# One resistivity peak or two: 3d impurities in copper

## Conventions and the result

Copper is modelled as a free-electron gas with one conduction electron per atom. It contains a density $n_i$ of substitutional 3d impurities, dilute enough to scatter independently. The symbols are:

- $n$: conduction-electron density, both spins together, with $k_F=(3\pi^2 n)^{1/3}$ and $v_F=\hbar k_F/m$;
- $e>0$: elementary charge, in SI units;
- $g$: density of states at the Fermi energy $E_F$ per spin and volume, $g=mk_F/(2\pi^2\hbar^2)$;
- $Z_d$: number of d electrons on the impurity;
- $\delta_2$: phase shift of the $l=2$ wave at $E_F$, zero at the band bottom and between 0 and $\pi$. All other phase shifts are set to zero.

For a non-magnetic impurity the result is

$$\delta_2=\frac{\pi Z_d}{10},\qquad \rho_{\rm imp}=\frac{20\pi\hbar n_i}{n e^2k_F}\,\sin^2\frac{\pi Z_d}{10}.$$

For an impurity with a local moment, let $\uparrow$ and $\downarrow$ mean along and against that moment. If the moments point in random directions,

$$\delta_\sigma=\frac{\pi Z_\sigma}{5},\qquad \sin^2\delta_2\;\to\;S=\tfrac12\left(\sin^2\delta_\uparrow+\sin^2\delta_\downarrow\right).$$

Two routes lead here. The first counts waves in a sphere and follows momentum loss in collisions. The second hybridises a level with a band and computes the conductivity from Green functions.

## Route 1: partial waves and momentum loss

**Step 1: count the states.** Put the impurity at the centre of a large sphere of radius $R$. Far from the impurity, the $l=2$ radial function times $r$ is proportional to $\sin(kr-\pi+\delta_2)$. It must vanish at the wall:

$$kR-\pi+\delta_2(k)=\nu\pi,\qquad \nu \text{ integer}.$$

> **Predict.** By how much does $\delta_2$ raise the number of levels below $k_F$?

The number of levels is the integer part of $(k_FR-\pi+\delta_2)/\pi$. Without the impurity, $\delta_2$ is absent. Averaged over the position of $k_F$ within one level spacing, the difference is $\delta_2(k_F)/\pi$. There are five orbital states and two spins, so

$$Z_d=\frac{10\,\delta_2}{\pi}.$$

This is the Friedel sum rule for a single partial wave.

**Step 2: find the transport cross-section.** With $l=2$ alone, the scattering amplitude is

$$f(\theta)=\frac{5}{k_F}\,e^{i\delta_2}\sin\delta_2\,P_2(\cos\theta).$$

An elastic collision through the angle $\theta$ removes on average the fraction $1-\cos\theta$ of the momentum along the original direction. The cross-section for momentum loss is therefore

$$\sigma_{\rm tr}=2\pi\int_{-1}^{1}|f|^2(1-x)\,dx,\qquad x=\cos\theta.$$

> **Predict.** Which of the two terms in $1-x$ survives?

$P_2^2$ is even in $x$, so the term with $x$ vanishes. With $\int_{-1}^1P_2^2\,dx=2/5$,

$$\sigma_{\rm tr}=2\pi\cdot\frac{25\sin^2\delta_2}{k_F^2}\cdot\frac25=\frac{20\pi}{k_F^2}\sin^2\delta_2 .$$

**Step 3: balance the momentum.** Momentum decays at the rate $1/\tau=n_iv_F\sigma_{\rm tr}$. In a steady field the force on an electron balances this loss, which gives $\rho_{\rm imp}=m/(ne^2\tau)$. Inserting the rate,

$$\rho_{\rm imp}=\frac{m}{ne^2}\,n_i\,\frac{\hbar k_F}{m}\,\frac{20\pi}{k_F^2}\sin^2\delta_2=\frac{20\pi\hbar n_i}{ne^2k_F}\sin^2\delta_2 .$$

With the sum rule, this is the non-magnetic result.

**Step 4: let the impurity carry a moment.** Each local spin direction now has its own phase shift and five orbital states. The counting of Step 1 gives $Z_\sigma=5\delta_\sigma/\pi$.

A conduction electron arrives with a spin unrelated to the direction of the moment. Let $P_+$ and $P_-$ project its spin along and against the moment. The amplitude becomes a matrix,

$$\hat f=f_\uparrow P_++f_\downarrow P_- .$$

> **Predict.** Do interference terms between $f_\uparrow$ and $f_\downarrow$ remain after summing over final spins?

They do not, because $P_+P_-=0$:

$$\hat f^\dagger\hat f=|f_\uparrow|^2P_++|f_\downarrow|^2P_- .$$

Averaged over random moment directions, $P_+$ and $P_-$ each become one half of the unit matrix. The probability, including spin-flip scattering, is the mean of $|f_\uparrow|^2$ and $|f_\downarrow|^2$. Scattering into each final spin is even in $x$, so no momentum along the original direction is carried over on average. Steps 2 and 3 then hold with $\sin^2\delta_2$ replaced by $S$.

## Route 2: a hybridised level and the Kubo formula

**Step 1: broaden the level.** Start again with a d level at energy $E_d$, fivefold in orbital and twofold in spin. In a sample of volume $\Omega$, let it couple to the plane wave $\mathbf k$ through

$$V_{\mathbf km}=V\sqrt{\frac{4\pi}{\Omega}}\;Y_{2m}(\hat{\mathbf k}).$$

The angular average of $4\pi|Y_{2m}|^2$ is one. Take $V$ and $g$ constant over a band much wider than the level. The level then acquires the half-width

$$\Delta=\pi\sum_{\mathbf k}|V_{\mathbf km}|^2\,\delta(E-\varepsilon_{\mathbf k})=\pi V^2g,$$

and its Green function is

$$G_d(E)=\frac{1}{E-E_d+i\Delta}.$$

Any constant level shift is included in $E_d$.

**Step 2: fill the level.** The spectral density $-\operatorname{Im}G_d/\pi$ is a Lorentzian. Define $\delta$ between 0 and $\pi$ by $\cot\delta=(E_d-E_F)/\Delta$.

> **Predict.** What is the occupation of one orbital for one spin when $E_d=E_F$, and what is $\delta$?

Half of the Lorentzian lies below $E_F$, and $\delta=\pi/2$. In general,

$$\int_{-\infty}^{E_F}\frac{\Delta/\pi}{(E-E_d)^2+\Delta^2}\,dE=\frac12+\frac1\pi\arctan\frac{E_F-E_d}{\Delta}=\frac{\delta}{\pi}.$$

Ten such states give $Z_d=10\delta/\pi$.

The angle $\delta$ is also the scattering phase shift. At $E_F$,

$$G_d=-\frac{\sin\delta\,e^{i\delta}}{\Delta},$$

so the $l=2$ scattering factor is $1-2\pi i gV^2G_d=e^{2i\delta}$. Hence $\delta=\delta_2$.

**Step 3: find the broadening of a plane wave.** One impurity scatters through $T_{\mathbf k\mathbf k'}=\sum_mV_{\mathbf km}G_dV^*_{\mathbf k'm}$. The addition theorem gives $\sum_m|Y_{2m}|^2=5/(4\pi)$. To first order in $n_i$ the self-energy is therefore

$$\Sigma=n_i\Omega\,T_{\mathbf k\mathbf k}=5n_iV^2G_d .$$

Its imaginary part fixes the half-width of the plane-wave state:

$$\Gamma=-\operatorname{Im}\Sigma=\frac{5n_iV^2\sin^2\delta_2}{\Delta}=\frac{5n_i\sin^2\delta_2}{\pi g}.$$

> **Predict.** The coupling $V$ has disappeared. Where does it still act?

It acts through $\Delta$, and so through $\delta_2$. Once $Z_d$ is fixed, $\delta_2$ is fixed too.

**Step 4: compute the conductivity.** Let $A_{\mathbf k}$ be the normalised Lorentzian of half-width $\Gamma$ at $E_F$, with $\Gamma\ll E_F$. The Kubo formula without vertex corrections reads

$$\sigma=\frac{2\pi e^2\hbar}{\Omega}\sum_{\mathbf k}v_x^2A_{\mathbf k}^2 .$$

The vertex corrections contain $\sum_{\mathbf k'}v_{x}(\mathbf k')|T_{\mathbf k\mathbf k'}|^2$ at fixed energy. The velocity is odd under $\mathbf k'\to-\mathbf k'$ and $|T_{\mathbf k\mathbf k'}|^2$ is even, so the sum is zero.

The average of $v_x^2$ over the Fermi surface is $v_F^2/3$, and $\int A^2\,d\varepsilon=1/(2\pi\Gamma)$. This gives

$$\sigma=\frac{e^2\hbar g v_F^2}{3\Gamma}=\frac{\pi e^2\hbar g^2v_F^2}{15\,n_i\sin^2\delta_2}.$$

Inserting $g$, $v_F$ and $n=k_F^3/(3\pi^2)$, and inverting,

$$\rho_{\rm imp}=\frac1\sigma=\frac{20\pi\hbar n_i}{ne^2k_F}\sin^2\delta_2 .$$

**Step 5: split the level.** In a mean-field treatment the local spins have levels $E_\uparrow$ and $E_\downarrow$ with a common width $\Delta$. Step 2, applied to five orbitals, gives $Z_\sigma=5\delta_\sigma/\pi$. The impurity Green function is $G_\uparrow P_++G_\downarrow P_-$. Its average over random moment directions is $(G_\uparrow+G_\downarrow)/2$ times the unit matrix. Thus $\Gamma$ contains $S$ instead of $\sin^2\delta_2$. The vertex corrections still vanish by parity, so the resistivity contains $S$ as well.

## What each route assumes

Both routes assume:

- a free-electron host and independent, elastic scatterers;
- scattering in $l=2$ alone, with a d level that is not split by the crystal;
- static moments with random directions in the magnetic case;
- phase shifts taken at $E_F$, and no phonon scattering.

**Route 1** also assumes that the phase shift vanishes at the band bottom and that collisions can be described by a momentum-loss rate. It needs no Lorentzian. Its $Z_d$ counts all the charge displaced in the $l=2$ waves.

**Route 2** also assumes a wide band with constant $V$ and $g$, a self-energy of first order in $n_i$, and $\Gamma\ll E_F$. Its $Z_d$ counts electrons in the d orbitals. Under these premises both counts equal $10\delta_2/\pi$.

## What does room temperature change?

Take $T=$ 300 K and an assumed half-width $\Delta=$ 0.5 eV. For a non-magnetic impurity, the conductivity contains the thermal average of $1/\sin^2\delta_2=1+\cot^2\delta_2$. Hold $g$, $v_F$ and $E_d-E_F$ fixed, and set the chemical potential to $E_F$. The term linear in $E-E_F$ averages to zero, and the quadratic one gives

$$\left\langle\frac1{\sin^2\delta_2}\right\rangle=\frac1{\sin^2\delta_2(E_F)}+\frac{\pi^2}{3}\left(\frac{k_BT}{\Delta}\right)^2 .$$

The last term is 0.0088 in this model. Since $1/\sin^2\delta_2\ge1$, thermal smearing lowers the non-magnetic impurity resistivity by less than one per cent.

## From one peak to two

Let $M=Z_\uparrow-Z_\downarrow$, so that $M$ is the local moment in Bohr magnetons for a spin $g$-factor of 2. With $Z_d=Z_\uparrow+Z_\downarrow$, the trigonometric sum becomes

$$S=\frac12\left[1-\cos\frac{\pi Z_d}{5}\cos\frac{\pi M}{5}\right].$$

For $M=0$ this is $\sin^2(\pi Z_d/10)$, with one peak at $Z_d=5$.

> **Predict.** What does a moment do to $S$ at $Z_d=5/2$, $5$ and $15/2$?

At $5/2$ and $15/2$ the first cosine vanishes, so $S=1/2$ for every $M$. At the centre $S=\cos^2(\pi M/10)$, which is below $1/2$ when $5/2<M\le5$. The empty and full shells have $M=0$ and $S=0$. If $M$ varies continuously with $Z_d$ and exceeds $5/2$ at the centre, $S$ therefore has a maximum on each side of $Z_d=5$.

Now follow the 3d series. Assume that the d shell alone compensates the change in nuclear charge. Copper has a full shell, so an impurity with $q$ fewer protons has $Z_d=10-q$. Let the moment be an assumed fraction 0.8 of its largest possible value, $\min(Z_d,10-Z_d)$.

| Impurity | $Z_d$ | $S$ without moment | $M$ | $S$ with moment |
|---|---|---|---|---|
| Sc | 2 | 0.345 | 1.6 | 0.417 |
| Ti | 3 | 0.655 | 2.4 | 0.510 |
| V | 4 | 0.905 | 3.2 | 0.328 |
| Cr | 5 | 1.000 | 4.0 | 0.095 |
| Mn | 6 | 0.905 | 3.2 | 0.328 |
| Fe | 7 | 0.655 | 2.4 | 0.510 |
| Co | 8 | 0.345 | 1.6 | 0.417 |
| Ni | 9 | 0.095 | 0.8 | 0.146 |

In this model the single peak at Cr becomes two peaks, at Ti and Fe, with a minimum at Cr.

For the scale, assume $n=$ 8 × 10²² cm$^{-3}$, which gives $k_F=$ 13.3 nm$^{-1}$. At $n_i/n=$ 1 per cent, the non-magnetic peak is 1.94 × 10⁻⁷ Ω m. With moments, the two peaks are 9.87 × 10⁻⁸ Ω m each, and the minimum between them is 1.85 × 10⁻⁸ Ω m.

> **Try the limit.** Set $M=\min(Z_d,10-Z_d)$, the largest possible moment. What is $S$?

In both halves of the series the two cosines are equal, so $S=\tfrac12\sin^2(\pi Z_d/5)$. The peaks then lie at $Z_d=5/2$ and $15/2$, each half as high as the non-magnetic peak, and $S$ vanishes at $Z_d=5$.

One peak without a moment stands against two with the largest possible moment in the curves of $S$ against $Z_d$. The points are the impurities from Sc to Ni in the table, with the moment held at the fraction 0.8 of its largest value. They also show two peaks, but at Cr their $S$ stays above zero.

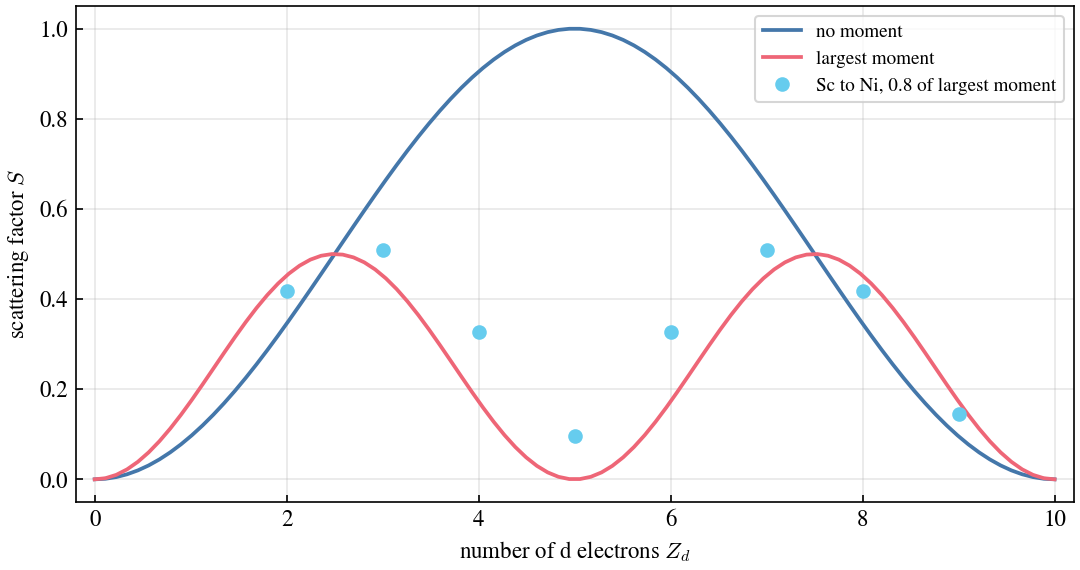

